# Donor solubility over a fixed acceptor background: which way, and how far?

**The question.** A silicon crystal containing boron is saturated with lithium from a source at 400 °C. How does the dissolved lithium respond when the boron is doubled, the source activity is doubled, a band edge is moved, the temperature is raised, or lithium and boron are allowed to pair? Each response is predicted from charge balance and then calculated.

## Comments on the formula

**On what is held fixed.** In the model, lithium is a singly charged donor exchanged with a source of chemical potential $\mu$. Boron is an immobile, fully ionized acceptor of density $N_A$. The bulk is neutral and in equilibrium, the ions form a dilute ideal solution, the carriers obey Boltzmann statistics, and the band edges do not depend on doping. Pairs are excluded until the fifth change.

The solubility $C$ means the density of ionized lithium. A neutral lithium atom exchanges no charge with the crystal, so its density at given $\mu$ and temperature $T$ is independent of the Fermi level. It is not counted in $C$.

**On why an acceptor matters.** Dissolving an atom as a donor puts an ion on one of $N_s$ sites per unit volume and an electron at the Fermi level $E_F$. If $g$ is the free energy of an ion on its site and $k$ is Boltzmann's constant, equilibrium requires $\mu=g+kT\ln(C/N_s)+E_F$. The densities of ions, electrons and holes are therefore

$$C=N_s e^{(\mu-g-E_F)/kT},\qquad n=N_c e^{(E_F-E_c)/kT},\qquad p=N_v e^{(E_v-E_F)/kT},\tag{1}$$

where $E_c$, $E_v$ are the band edges and $N_c$, $N_v$ the effective densities of states. Lowering $E_F$ multiplies $C$ and $p$ by the same factor and divides $n$ by it.

Let $C_0$ be the value of $C$ at the intrinsic Fermi level, where $n=p=n_i$. Two combinations of (1) are free of $E_F$:

$$K\equiv Cn=n_iC_0=N_sN_c\,e^{(\mu-g-E_c)/kT},\qquad r\equiv\frac{p}{C}=\frac{n_i}{C_0}=\frac{N_v}{N_s}\,e^{(E_v-\mu+g)/kT}.\tag{2}$$

Thus $K$ measures how readily lithium dissolves together with a conduction electron, and $r$ is the number of holes per lithium ion.

**On the step to the square root.** Neutrality, $C+p=N_A+n$, becomes

$$C=N_A+\frac{K}{C}-rC.\tag{3}$$

This is the quadratic $(1+r)C^2-N_AC-K=0$. The product of its roots is negative, so one root is positive:

$$C=\frac{N_A+\sqrt{N_A^2+4n_i(C_0+n_i)}}{2\,(1+n_i/C_0)}.\tag{4}$$

**On the meaning of $C_0$.** Setting $N_A=0$ gives the solubility in the undoped crystal,

$$C_u=C_0\sqrt{\frac{n_i}{C_0+n_i}}<C_0 .$$

The two differ because the dissolved donors raise the Fermi level above its intrinsic position. To bring it back takes $N_A=C_0$, for which (4) gives $C=C_0$. From (2), $p/n=(C/C_0)^2$, and (4) increases with $N_A$. The saturated crystal is therefore n-type, with $C>N_A$, when $N_A<C_0$. It is p-type, with $C<N_A$, when $N_A>C_0$.

**On reading off a response.** Differentiating (3) gives

$$dC=dN_A+n\,(d\ln K-d\ln C)-p\,(d\ln r+d\ln C).$$

With $S=C+n+p$, the total density of mobile charges, this rearranges to

$$d\ln C=\frac{dN_A+n\,d\ln K-p\,d\ln r}{S}.\tag{5}$$

More acceptors or a larger $K$ raise the solubility, and a larger $r$ lowers it. A change of $K$ carries the weight $n/S$ and a change of $r$ the weight $p/S$. Below, an *estimate* is (5) integrated with these weights frozen at their starting values. A *calculated* value is (4) evaluated at the new parameters.

## The starting point

The band gap of silicon is $E_g=$ 1.12 eV at $T_r=$ 300 K (compiled value, Wing 2021), and the model assumes that it keeps this value at all temperatures used. It further assumes $N_c=N_v=N_*(T/T_r)^{3/2}$ with $N_*=$ 3 × 10¹⁹ cm$^{-3}$. At $T=$ 673.15 K this gives

$$n_i=N_*\left(\frac{T}{T_r}\right)^{3/2}e^{-E_g/2kT}$$

the value 6.47 × 10¹⁵ cm$^{-3}$. The source is described by an assumed $C_0=$ 10¹⁸ cm$^{-3}$. All numerical results below belong to this model.

Three crystals are followed: one undoped, one lightly doped with $N_A<C_0$, and one heavily doped with $N_A>C_0$.

| | undoped | light | heavy |
|---|---|---|---|
| $N_A$ (cm$^{-3}$) | 0 | 2 × 10¹⁷ | 3 × 10¹⁸ |
| $C$ (cm$^{-3}$) | 8.02 × 10¹⁶ | 2.27 × 10¹⁷ | 2.98 × 10¹⁸ |
| $n$ (cm$^{-3}$) | 8.07 × 10¹⁶ | 2.85 × 10¹⁶ | 2.17 × 10¹⁵ |
| $p$ (cm$^{-3}$) | 5.19 × 10¹⁴ | 1.47 × 10¹⁵ | 1.93 × 10¹⁶ |
| enhancement $C/C_u$ | 1 | 2.83 | 37.2 |
| weight $n/S$ | 1/2 | 0.111 | 7.22 × 10⁻⁴ |
| weight $p/S$ | 0.00321 | 0.00572 | 0.00642 |

The entry 1/2 follows from neutrality: without acceptors $C+p=n$, so $S=2n$.

The densities $C$, $n$ and $p$ from (4) and (2) are plotted against $N_A$ at 400 °C and $C_0=$ 10¹⁸ cm$^{-3}$, with the two doped crystals marked. With little boron the lithium is balanced by electrons and stays near $C_u=$ 8.02 × 10¹⁶ cm$^{-3}$, whereas for $N_A\gg C_u$ it follows the line $C=N_A$ closely. The electron and hole curves cross at $N_A=C_0$, where both already lie far below $C$, so the weights $n/S$ and $p/S$ are small on either side of the crossing.

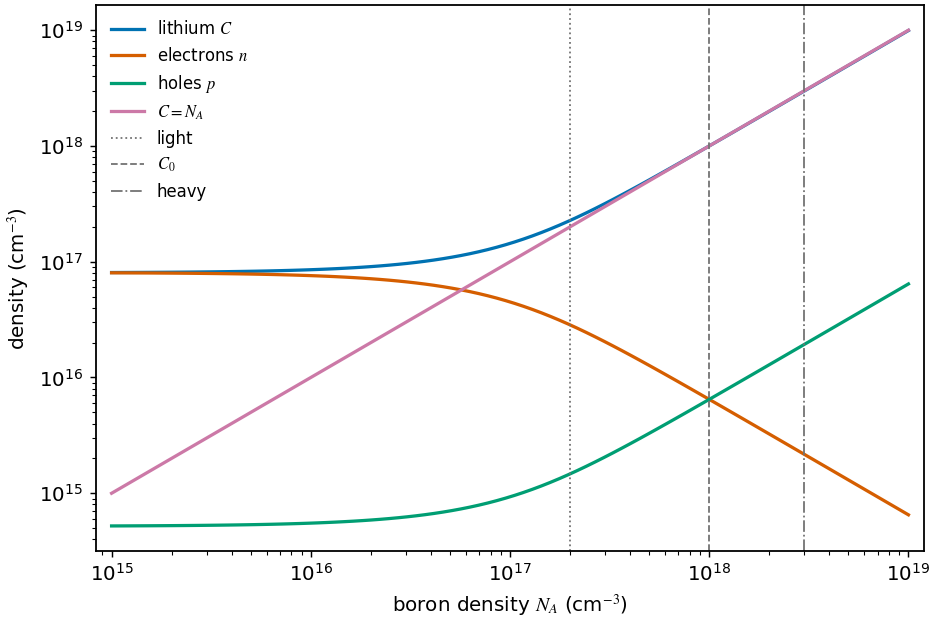

## Change 1: twice the boron

**Reasoning.** An added acceptor can be balanced by one more lithium ion, one electron fewer, or one more hole. A small shift of $E_F$ changes each density in proportion to itself, so the three share the task in the ratio $C:n:p$. The lithium gained per acceptor is

$$\frac{\partial C}{\partial N_A}=\frac{C}{S}=\frac{1}{1+r+K/C^2}.\tag{6}$$

This slope is positive and below one. It grows with $C$, and hence with $N_A$, towards the limit $1/(1+r)$, which here is 0.9936. The limit stays below one because every ion is accompanied by $r$ holes.

On doubling $N_A$, the mean gain per added acceptor must lie between the starting slope and that limit. The starting slope is 0.8834 in the light crystal and 0.9929 in the heavy one. The solubility should rise by a factor below two, since $\partial\ln C/\partial\ln N_A=N_A/S$ and $S=N_A+2n$.

**Calculation.** The mean gains are 0.9298 (light) and 0.9932 (heavy), each inside its bracket. The solubility is multiplied by 1.819 and 1.999, respectively.

## Change 2: twice the source activity

**Reasoning.** Doubling the activity adds $kT\ln2$ to $\mu$. By (2), $C_0$ and $K$ double and $r$ is halved, so both terms in (5) increase $C$. At a fixed Fermi level $C$ would double, but the added donors raise $E_F$ and cancel part of the gain. The exponent that remains is

$$s=\frac{\partial\ln C}{\partial\ln C_0}=\frac{n+p}{S}=1-\frac{\partial C}{\partial N_A}.\tag{7}$$

The more closely the lithium follows the boron, the less it follows the source. The exponents are 0.503 (undoped), 0.117 (light) and 0.00715 (heavy). The estimated increases, $2^s-1$, are 41.7%, 8.42% and 0.497%.

**Calculation.** Equation (4) with $2C_0$ gives increases of 41.6%, 10.5% and 0.394%, in the predicted order. The undoped crystal gains the largest fraction, so the stronger source reduces the enhancement $C/C_u$. In the heavy crystal it falls from 37.2 to 26.4.

## Change 3: a narrower gap

**Reasoning.** The sign of the response depends on which edge moves. Narrow the gap by an assumed $\delta=$ 20 meV, holding $\mu-g$, $N_s$, $N_c$ and $N_v$ fixed. In either case $n_i$ is multiplied by $f=e^{\delta/2kT}$, which is 1.19.

If the conduction edge falls, the donor's electron costs less energy in the band. By (2), $K$ is multiplied by $f^2$ and $r$ is unchanged. If the valence edge rises, holes cost less energy and take over part of the compensation of the boron. Then $r$ is multiplied by $f^2$ and $K$ is unchanged. Equation (5) gives the estimates

$$\Delta\ln C\approx+\frac{n}{S}\frac{\delta}{kT}\quad(E_c\text{ lowered}),\qquad \Delta\ln C\approx-\frac{p}{S}\frac{\delta}{kT}\quad(E_v\text{ raised}).$$

The conduction edge should have the larger effect in the two n-type crystals, and the valence edge in the p-type one.

**Calculation.** In (4), replace $n_i$ by $fn_i$. Replace $C_0$ by $fC_0$ when $E_c$ is lowered and by $C_0/f$ when $E_v$ is raised.

| change of $C$ (%) | undoped | light | heavy |
|---|---|---|---|
| $E_c$ lowered, estimate | 18.8 | 3.90 | 0.0249 |
| $E_c$ lowered, calculated | 18.8 | 4.39 | 0.0297 |
| $E_v$ raised, estimate | −0.111 | −0.197 | −0.221 |
| $E_v$ raised, calculated | −0.132 | −0.235 | −0.264 |

The signs and the ranking are as predicted. The first two entries for the undoped crystal coincide because its weight $n/S$ stays at 1/2 throughout the shift. The same increase of $n_i$ has produced responses of opposite sign, so a prediction needs the accompanying change of $C_0$ as well.

## Change 4: a higher temperature

**Reasoning.** Let $C_0\propto e^{-W_0/kT}$, with an assumed $W_0=$ 0.2 eV that includes the temperature dependence of the source. The corresponding energy for the intrinsic density is

$$W_i=kT^2\,\frac{d\ln n_i}{dT}=\frac{E_g}{2}+\frac32kT,$$

which is 0.647 eV. Since $W_i>W_0$, heating increases both $K=n_iC_0$ and $r=n_i/C_0$, and the two act against each other:

$$\frac{d\ln C}{dT}=\frac{n\,(W_i+W_0)-p\,(W_i-W_0)}{S\,kT^2}.\tag{8}$$

In an n-type crystal the first term is the larger, and the solubility rises. The sign reverses when $p/n$ exceeds $\rho^2=(W_i+W_0)/(W_i-W_0)$. At the reversal $C=\rho C_0$, $p=\rho n_i$ and $n=n_i/\rho$, so neutrality places it at

$$N_A^{\mathrm{rev}}=\rho\,C_0+n_i\left(\rho-\frac1\rho\right).$$

This is 1.38 × 10¹⁸ cm$^{-3}$, between the two doped crystals. The light crystal should gain lithium on heating and the heavy one should lose it. For a rise of 20 K, holding the right side of (8) at its starting value gives estimated changes of 24.1% (undoped), 4.79% (light) and −0.116% (heavy).

**Calculation.** The rise multiplies $n_i$ by 1.38 and $C_0$ by 1.10. Equation (4) then gives changes of 23.4%, 5.40% and −0.122%. The heavy crystal loses lithium although $C_0$ has increased: its excess of holes over electrons grows, and $C=N_A-(p-n)$.

## Change 5: pairing allowed

**Reasoning.** Let a lithium ion and a boron ion form a neutral pair. The pair density obeys the law of mass action, $P=\kappa CA$, where $A=N_A-P$ is the density of unpaired acceptors. The source still fixes $\mu$, so (1) and (2) hold for the free ions. Pairs drop out of the charge balance, so the free-ion density is $C(A)$, meaning (4) with $A$ in place of $N_A$.

Each pair holds one lithium atom and removes one acceptor from the background. By (6), that removal costs less than one free ion. The free density therefore falls, while the total $C_t=C(A)+P$ rises by

$$C_t-C(N_A)=\int_A^{N_A}s(N)\,dN>0,$$

where $s(N)$ is the exponent (7) at background $N$. The gain is largest when all the boron is paired and $A\to0$, which gives

$$C(N_A)<C_t<N_A+C_u .$$

For any $\kappa$, the gain is thus below 23.4% in the light crystal and below 3.26% in the heavy one.

**Calculation.** Take an assumed $\kappa=$ 10⁻¹⁸ cm$^3$ and solve $A\,[1+\kappa C(A)]=N_A$. The left side increases from zero with $A$, so there is one solution. In the light crystal 16.5% of the boron is paired, the free lithium falls by 12.7%, and the total rises by 1.90%. In the heavy crystal 56.5% is paired, the free lithium falls by 56.4%, and the total rises by 0.459%.

**On what the five answers share.** With or without pairs, neutrality makes the ionized and paired lithium together equal to $N_A+n-p$. At fixed boron, every change has to act through the carrier difference $n-p$. In the heavy crystal both carrier densities are below one percent of $C$, and each of changes 2 to 5 moves the lithium content by less than one percent, whereas doubling the boron multiplies it by 1.999.